# SU(1,1) disentangling and the Fock expansion of squeezed vacuum

## 1. Premises and conventions

One bosonic mode, with

$$[a,a^\dagger]=1,\qquad a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle .$$

Write $D$ for the set of finite linear combinations of number states. It is dense in the Hilbert space. Define on $D$

$$K_+=\tfrac12 a^{\dagger2},\qquad K_-=\tfrac12a^2,\qquad K_0=\tfrac12\left(a^\dagger a+\tfrac12\right).$$

The squeezing parameter is $\xi=re^{i\theta}$ with $r\ge0$ and $\theta$ real. The generator and the squeezing operator are

$$A=e^{-i\theta}K_--e^{i\theta}K_+,\qquad S(\xi)=e^{rA}=\exp(\xi^*K_--\xi K_+).$$

**Claim.** With $\tau=e^{i\theta}\tanh r$, the following equality holds on every vector of $D$:

$$S(\xi)=e^{-\tau K_+}\,e^{-2\ln(\cosh r)K_0}\,e^{\tau^*K_-}.$$

The three factors act from right to left, and each exponential is defined by its power series. Since $S$ is bounded and $D$ is dense, the equality on $D$ determines $S$.

## 2. The algebra

From $[a,a^{\dagger2}]=2a^\dagger$,

$$[a^2,a^{\dagger2}]=a\,(2a^\dagger)+(2a^\dagger)\,a=4a^\dagger a+2 .$$

Division by 4 gives the first commutator. The other two follow because $K_\pm$ changes the number by $\pm2$, and so changes the eigenvalue of $K_0$ by $\pm1$:

$$[K_-,K_+]=2K_0,\qquad [K_0,K_+]=K_+,\qquad [K_0,K_-]=-K_- .$$

## 3. The unitary group exists

On $D$ the operators $K_+$ and $K_-$ are adjoint to each other, so $A$ is skew-symmetric and $iA$ is symmetric.

Let $v\in D$ have components with $n\le N$. The matrix elements of $K_\pm$ on these components have modulus at most $(N+2)/2$. Distinct number states go to distinct number states, hence

$$\|K_\pm v\|\le\tfrac{N+2}{2}\|v\|,\qquad \|Av\|\le(N+2)\|v\| .$$

Each application of $A$ raises the largest number by at most 2. Therefore

$$\|A^j|k\rangle\|\le\prod_{l=0}^{j-1}(k+2l+2).$$

In the series $\sum_j|s|^j\|A^j|k\rangle\|/j!$ the bounding terms have successive ratio

$$|s|\,\frac{k+2j+2}{j+1}\;\longrightarrow\;2|s| .$$

The series converges for $|s|<\tfrac12$, so every number state is an analytic vector of $A$, and so is every vector of $D$. By Nelson's theorem $iA$ is essentially self-adjoint on $D$. By Stone's theorem the closure $\bar A$ generates the unitary group $e^{r\bar A}$. This group defines $S(\xi)$.

## 4. The ordered product is a normalisable vector

Take the trial form

$$W(r)v=e^{-pK_+}e^{-qK_0}e^{mK_-}v,\qquad v\in D,$$

with smooth functions $p(r),q(r),m(r)$ that vanish at $r=0$.

- $e^{mK_-}v$ is a finite sum, since $K_-$ lowers the number. It lies in $D$.
- $e^{-qK_0}$ is diagonal in the number basis and maps $D$ into $D$.
- $e^{-pK_+}$ produces an infinite series, whose convergence needs a bound.

On a number state,

$$e^{-pK_+}|k\rangle=\sum_{n=0}^\infty\frac{(-p)^n}{2^n\,n!}\sqrt{\frac{(k+2n)!}{k!}}\;|k+2n\rangle .$$

Split the factorials and use $\binom{2n}{n}\le4^n$:

$$\frac{(k+2n)!}{4^n(n!)^2}=\frac{1}{4^n}\binom{2n}{n}\,\frac{(k+2n)!}{(2n)!}\le(k+2n)^k .$$

The coefficients are thus bounded by $|p|^n$ times a power of $k+2n$. If $|p|\le p_{\max}<1$ on an interval of $r$, three things follow there:

1. The series converges in norm.
2. Its term-by-term derivative in $r$ converges uniformly in norm, because differentiation adds at most a factor polynomial in $n$ and lowers the power of $p$ by one.
3. $K_\pm$ and $K_0$ may be applied term by term, because their matrix elements grow at most linearly in the number.

The partial sums lie in $D$, and $A$ applied to them converges. Hence $W(r)v$ lies in the domain of $\bar A$.

## 5. Moving operators through the exponentials

The following identities are read as power series in $p$ on $D$. Differentiate the first conjugation:

$$\frac{d}{dp}\left(e^{-pK_+}K_0e^{pK_+}\right)=e^{-pK_+}[K_0,K_+]e^{pK_+}=K_+ .$$

Integration from $p=0$ gives

$$e^{-pK_+}K_0e^{pK_+}=K_0+pK_+ .$$

For $K_-$ use this result:

$$\frac{d}{dp}\left(e^{-pK_+}K_-e^{pK_+}\right)=e^{-pK_+}\,2K_0\,e^{pK_+}=2K_0+2pK_+ ,$$

$$e^{-pK_+}K_-e^{pK_+}=K_-+2pK_0+p^2K_+ .$$

Multiply both from the right by $e^{-pK_+}$. By the bound of section 4 the resulting series converge on $D$ for $|p|<1$:

$$e^{-pK_+}K_0=(K_0+pK_+)\,e^{-pK_+},$$

$$e^{-pK_+}K_-=(K_-+2pK_0+p^2K_+)\,e^{-pK_+}.$$

Finally, $K_-$ lowers the eigenvalue of $K_0$ by 1, so

$$e^{-qK_0}K_-=e^{q}K_-e^{-qK_0}.$$

## 6. Three differential equations

Differentiate $W(r)v$ factor by factor and move each generator to the left. A prime denotes $d/dr$:

$$\frac{d}{dr}Wv=\left[-p'K_+-q'(K_0+pK_+)+m'e^{q}(K_-+2pK_0+p^2K_+)\right]Wv .$$

We want the bracket to equal $A=e^{-i\theta}K_--e^{i\theta}K_+$. Matching coefficients is sufficient for this:

- $K_-$: $\;m'e^{q}=e^{-i\theta}$.
- $K_0$: $\;-q'+2p\,m'e^{q}=0$, so $q'=2pe^{-i\theta}$.
- $K_+$: $\;-p'-pq'+p^2m'e^{q}=-e^{i\theta}$.

Insert the first two lines into the third:

$$p'=e^{i\theta}-e^{-i\theta}p^2 .$$

Set $p=e^{i\theta}y$. Then $y'=1-y^2$ with $y(0)=0$, which gives $y=\tanh r$. The other two functions follow by integration:

$$q=2\int_0^r\tanh x\,dx=2\ln\cosh r,$$

$$m=e^{-i\theta}\int_0^r\frac{dx}{\cosh^2x}=e^{-i\theta}\tanh r .$$

Hence $p=\tau$ and $m=\tau^*$. For finite $r$, $|p|=\tanh r<1$, as section 4 requires.

**Identification with $S$.** Now $\frac{d}{dr}Wv=\bar AWv$ and $W(0)v=v$. Since $Wv$ stays in the domain of $\bar A$,

$$\frac{d}{dr}\left(e^{-r\bar A}Wv\right)=e^{-r\bar A}\left(\frac{d}{dr}Wv-\bar AWv\right)=0 .$$

So $e^{-r\bar A}W(r)v=v$, that is, $W(r)v=S(\xi)v$. The claim is proved.

## 7. Squeezed vacuum in the number basis

Apply the three factors to $|0\rangle$ in turn.

1. $K_-|0\rangle=0$, so $e^{\tau^*K_-}|0\rangle=|0\rangle$.
2. $K_0|0\rangle=\tfrac14|0\rangle$, so the middle factor gives $e^{-\frac12\ln\cosh r}=(\cosh r)^{-1/2}$.
3. $K_+^n|0\rangle=2^{-n}\sqrt{(2n)!}\,|2n\rangle$, so the last factor gives the series.

The result is

$$S(\xi)|0\rangle=\frac1{\sqrt{\cosh r}}\sum_{n=0}^\infty\frac{(-\tau)^n\sqrt{(2n)!}}{2^n\,n!}\,|2n\rangle .$$

The squared moduli are the number probabilities:

$$\boxed{P(2n)=\frac{(2n)!\,\tanh^{2n}r}{4^n(n!)^2\cosh r},\qquad P(2n+1)=0}$$

The phase $\theta$ drops out of them.

**Normalisation.** For $|x|<1$ the binomial series reads

$$\sum_{n=0}^\infty\frac{(2n)!}{4^n(n!)^2}x^n=(1-x)^{-1/2}.$$

At $x=\tanh^2r$ its value is $\cosh r$, so the probabilities sum to 1.

**Ordering.** For $r>0$,

$$\frac{P(2n+2)}{P(2n)}=\frac{2n+1}{2n+2}\tanh^2r<1 .$$

The even probabilities decrease with $n$, and the vacuum is the most probable number state.

## 8. Mean number and squeezed quadrature

Let $|\xi\rangle=S(\xi)|0\rangle=\sum_nc_n|2n\rangle$. The expansion gives

$$c_{n+1}=-\tau\sqrt{\frac{2n+1}{2n+2}}\;c_n .$$

The component of $(a+\tau a^\dagger)|\xi\rangle$ along $|2n+1\rangle$ is $\sqrt{2n+2}\,c_{n+1}+\tau\sqrt{2n+1}\,c_n=0$. Therefore

$$a|\xi\rangle=-\tau a^\dagger|\xi\rangle .$$

Take norms on both sides, with $\bar n=\langle a^\dagger a\rangle$:

$$\bar n=\tanh^2r\,(\bar n+1)\quad\Rightarrow\quad\bar n=\sinh^2r .$$

Apply $a$ once more and take the mean:

$$\langle a^2\rangle=-\tau\langle aa^\dagger\rangle=-\tau(\bar n+1)=-e^{i\theta}\sinh r\cosh r .$$

Define $X=(e^{-i\theta/2}a+e^{i\theta/2}a^\dagger)/\sqrt2$. Its mean vanishes because $|\xi\rangle$ contains even numbers alone. Its variance is

$$\langle X^2\rangle=\tfrac12\left(2\bar n+1\right)+\mathrm{Re}\left(e^{-i\theta}\langle a^2\rangle\right)=\tfrac12(\cosh2r-\sinh2r)=\tfrac12e^{-2r}.$$

At $r=0$ the variance is $\tfrac12$. The state is squeezed along $X$ for $r>0$.

## 9. Flux-pumped resonator

**Model.** One mode of a niobium-film resonator with a flux-tunable inductance is represented by a lossless $LC$ circuit. Let $\Phi$ be the flux and $Q$ the charge, with $[\Phi,Q]=i\hbar$. The pump modulates the inverse inductance at twice the resonance frequency:

$$H(t)=\frac{Q^2}{2C}+\frac{\Phi^2}{2L}\left[1+\epsilon\cos(2\omega_0t+\varphi)\right],\qquad\omega_0=\frac1{\sqrt{LC}} .$$

With $Z=\sqrt{L/C}$, set

$$\Phi=\sqrt{\frac{\hbar Z}2}\,(a+a^\dagger),\qquad Q=-i\sqrt{\frac{\hbar}{2Z}}\,(a-a^\dagger).$$

The unpumped part is $\hbar\omega_0(a^\dagger a+\tfrac12)$. Since $Z/L=\omega_0$,

$$\frac{\Phi^2}{2L}=\frac{\hbar\omega_0}{4}(a+a^\dagger)^2 .$$

In the interaction picture $a\to ae^{-i\omega_0t}$, and the pump term becomes

$$\frac{\hbar\omega_0\epsilon}{4}\cos(2\omega_0t+\varphi)\left[a^2e^{-2i\omega_0t}+a^{\dagger2}e^{2i\omega_0t}+2a^\dagger a+1\right].$$

**Averaging premise.** This term is replaced by its mean over one pump period $\pi/\omega_0$. The mean of $\cos(2\omega_0t+\varphi)\,e^{-2i\omega_0t}$ is $\tfrac12e^{i\varphi}$, and the mean of the cosine alone is zero. So

$$H_I=\frac{\hbar\omega_0\epsilon}{8}\left(e^{i\varphi}a^2+e^{-i\varphi}a^{\dagger2}\right).$$

$H_I$ is constant in time, and the evolution during a pulse of length $t$ is $e^{-iH_It/\hbar}$. Compare its exponent with $\tfrac12(\xi^*a^2-\xi a^{\dagger2})$:

$$\xi=i\,\frac{\omega_0\epsilon t}{4}\,e^{-i\varphi},\qquad r=gt,\quad g=\frac{\omega_0\epsilon}4,\quad\theta=\frac\pi2-\varphi .$$

The return from the interaction picture multiplies each number state by a phase. The number probabilities are unchanged.

**Vacuum persistence.** Start in $|0\rangle$, pump for a time $t$, then measure the photon number. The probability of finding zero is

$$P(0)=\frac1{\cosh(gt)},\qquad-\frac{d\ln P(0)}{dt}=g\tanh(gt).$$

The logarithmic decay rate rises from zero at $t=0$ towards $g$.

## 10. Numerical illustration

Take an assumed resonance frequency $\omega_0/2\pi$ of 6 GHz and an assumed modulation depth $\epsilon$ of 0.002. The pulse length is 50 ns. The numbers below belong to this model.

- Squeezing rate: $g=\omega_0\epsilon/4$ is 1.88 × 10⁷ s⁻¹.
- Squeezing parameter: $r=gt$ is 0.942.
- Mean photon number: $\sinh^2r$ is 1.18.

| Photon number found | Formula | Probability |
|---|---|---|
| 0 | $1/\cosh r$ | 0.677 |
| 2 | $\tanh^2r/(2\cosh r)$ | 0.183 |
| 4 | $3\tanh^4r/(8\cosh r)$ | 0.0746 |
| 6 | $5\tanh^6r/(16\cosh r)$ | 0.0337 |
| above 6 | $1-P(0)-P(2)-P(4)-P(6)$ | 0.0317 |

The persistence falls to one half when $\cosh(gt)=2$, that is, at $t=\operatorname{arcosh}(2)/g$, which is 69.9 ns. For the chosen pulse, the vacuum persistence probability is **0.677**.

Inserting $r=gt$ into the number probabilities of section 7 gives the plotted curves for zero, two, four and six photons against the pulse length, with $\omega_0/2\pi$ fixed at 6 GHz and $\epsilon$ at 0.002. The vacuum probability falls steadily, while each of the others rises from zero to a maximum that is lower and comes later for a larger photon number. The vacuum remains the most probable number state throughout, even after its probability has dropped below one half.

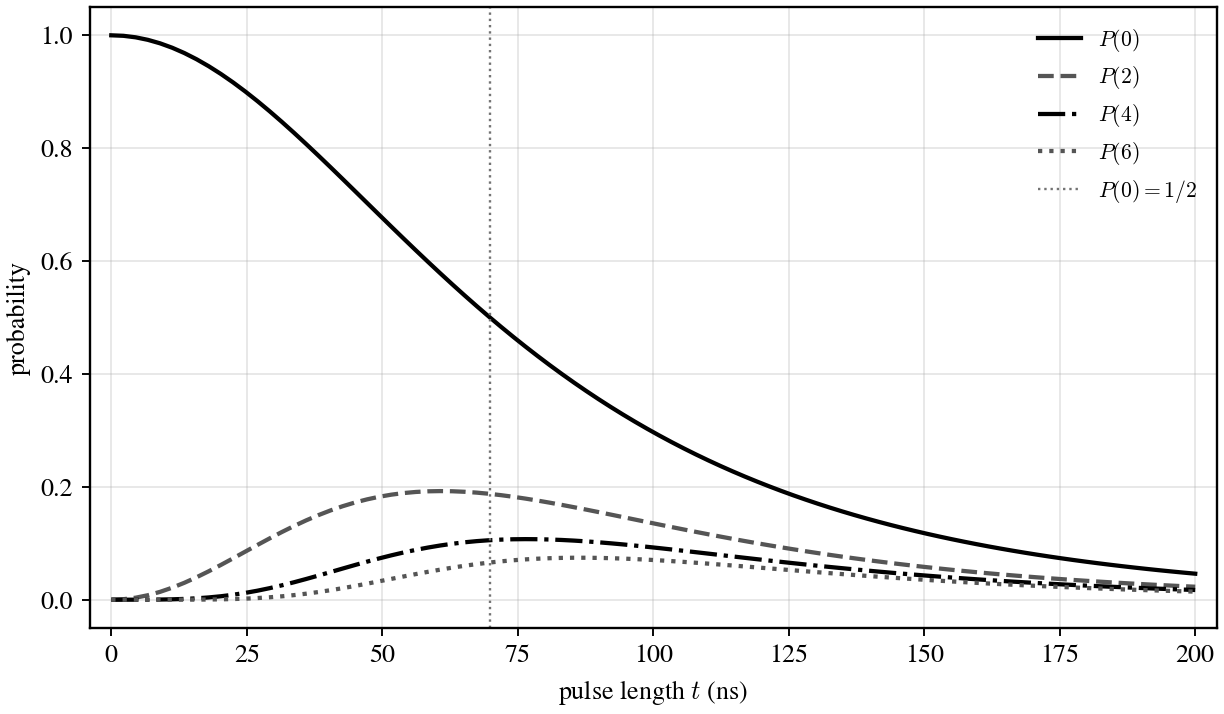

